## Question: which dipole does the Stark shift of HD⁺ give?

Parity gives HD⁺ zero mean dipole in a field-free $J=0$ state. Its centre of charge nevertheless differs from its centre of mass. How do I get this structural dipole from a Stark shift, and does the value match the geometry?

My data are:

- **Masses:** proton 1.00728 u, deuteron 2.01355 u, electron 5.486 × 10⁻⁴ u.
- **Nuclei:** a rigid rotor with an assumed bond length $R=$ 1.1 Å.
- **Electron:** bound to the midpoint of the nuclei by an isotropic harmonic force, with an assumed quantum $\hbar\omega=$ 12 eV.
- **Field:** static and uniform, $F=$ 1000 V/cm.
- **Reading:** a hypothetical lowering of the internal $J=0$ energy by $\Delta\nu=$ 53 kHz, in frequency units.

Please find

1. the mean dipole without a field,
2. the structural dipole $d_0$ from the geometry,
3. $d_0$ from the reading,
4. the ratio of rotational to electronic polarisability.

---

## Answer

Take $e>0$, let $\mathbf R$ point from proton to deuteron, and write $M=m_p+m_d+m_e$. The ion has net charge $+e$, so its dipole depends on the origin. With the origin at the centre of mass $\mathbf R_{\rm cm}$,

$$\sum_i q_i\mathbf r_i=e\mathbf R_{\rm cm}+\mathbf d,\qquad \mathbf d=\sum_i q_i(\mathbf r_i-\mathbf R_{\rm cm}).$$

The term $-e\mathbf F\cdot\mathbf R_{\rm cm}$ acts on the motion of the whole ion. The internal energy is shifted by $-\mathbf F\cdot\mathbf d$.

### 1. The mean dipole without a field

Let $\Pi$ invert all internal coordinates. The Coulomb Hamiltonian commutes with $\Pi$, while $\Pi\,\mathbf d\,\Pi=-\mathbf d$. If no state of opposite parity shares the energy, the eigenstate obeys $\Pi\psi=\pm\psi$, and

$$\langle\psi|\mathbf d|\psi\rangle=\langle\Pi\psi|\mathbf d|\Pi\psi\rangle=-\langle\psi|\mathbf d|\psi\rangle=0.$$

The rotor levels $BJ(J+1)$ have parity $(-1)^J$ and different energies, so this holds for each of them, including $J=0$.

### 2. The structural dipole

Now hold the nuclei fixed. The mean electron position is their midpoint $\mathbf G$. The charges then give $2e\mathbf G-e\mathbf G=e\mathbf G$, and the centre of mass lies at

$$\mathbf R_{\rm cm}=\mathbf G+\frac{m_d-m_p}{2M}\mathbf R.$$

Hence

$$\mathbf d=e(\mathbf G-\mathbf R_{\rm cm})=-e\,\frac{m_d-m_p}{2M}\,\mathbf R,\qquad d_0=eR\,\frac{m_d-m_p}{2M}.$$

The vector points from deuteron to proton. Its length is $d_0=$ 0.1832 $e$ Å, or 2.93 × 10⁻³⁰ C m.

### 3. The dipole from the shift

**Rotation.** With $\mu=m_pm_d/(m_p+m_d)$, the rotational constant is

$$B=\frac{\hbar^2}{2\mu R^2},$$

which is 2.573 meV. The perturbation is $-d_0F\cos\theta$, where $\theta$ is the angle between dipole and field. Since $\cos\theta\,Y_{00}=Y_{10}/\sqrt3$, it connects $J=0$ to $J=1$ alone, at a gap of $2B$:

$$\Delta E_{\rm rot}=-\frac{(d_0F/\sqrt3)^2}{2B}=-\frac{d_0^2F^2}{6B}.$$

Comparison with $\Delta E=-\tfrac12\alpha F^2$ gives $\alpha_{\rm rot}=d_0^2/(3B)$. The expansion parameter $d_0F/B$ is 7.12 × 10⁻⁴ here.

**Electron.** For fixed nuclei, the displacement $z$ along the field has the potential energy

$$\tfrac12m_e\omega^2z^2+eFz=\tfrac12m_e\omega^2\left(z+\frac{eF}{m_e\omega^2}\right)^2-\frac{e^2F^2}{2m_e\omega^2}.$$

So $\alpha_{\rm el}=e^2/(m_e\omega^2)=$ 8.48 × 10⁻⁴¹ C m²/V. This shift is the same for every orientation of the nuclei, so it adds to the rotational one.

**Reading.** The total polarisability follows from $h\Delta\nu=\tfrac12\alpha F^2$:

$$\alpha=\frac{2h\Delta\nu}{F^2},$$

which is 7.024 × 10⁻³⁹ C m²/V. Subtract the electronic part and solve for the dipole:

$$d_0=\sqrt{3B(\alpha-\alpha_{\rm el})}.$$

The units are $\sqrt{\mathrm{J\cdot C\,m^2/V}}=\mathrm{C\,m}$, because $1\ \mathrm J=1\ \mathrm{C\,V}$. The result is **0.1828 $e$ Å**, which is 0.9981 times the geometric value. The shift contains $d_0^2$, so it gives the length of the dipole and leaves its direction along the bond open.

The plot below shows $d_0$ from the geometry and from the reading against the bond length $R$, with $\Delta\nu=$ 53 kHz, $F=$ 1000 V/cm and $\hbar\omega=$ 12 eV held fixed. The geometric value rises with $R$, while the value from the reading falls because $B\propto1/R^2$. The two curves cross close to the assumed $R=$ 1.1 Å, so the agreement depends on this bond length.

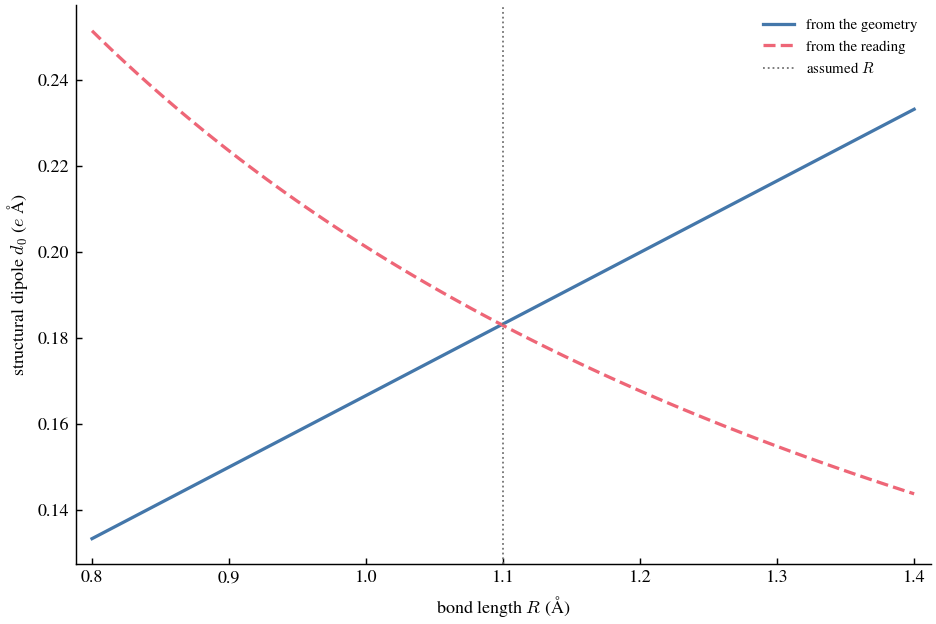

### 4. Rotational against electronic polarisability

Insert $B$ and $\alpha_{\rm el}$:

$$\frac{\alpha_{\rm rot}}{\alpha_{\rm el}}=\frac23\,\frac{\mu}{m_e}\left(\frac{d_0}{eR}\right)^2\left(\frac{m_e\omega R^2}{\hbar}\right)^2.$$

At fixed $m_e$, $\omega$, $R$ and $d_0/(eR)$, the ratio grows in proportion to $\mu$. For this model $\mu/m_e=$ 1224, and the ratio of polarisabilities is **82.2**.

### How the zero and the shift fit together

In the field, parity no longer fixes the mean dipole. By the Hellmann–Feynman theorem,

$$\langle d_z\rangle=-\frac{d\,\Delta E}{dF}=\alpha F.$$

With $\alpha$ from the reading this is 4.38 × 10⁻⁵ $e$ Å. It vanishes as $F\to0$, in agreement with part 1, while $d_0$ remains in the coefficient $\alpha$.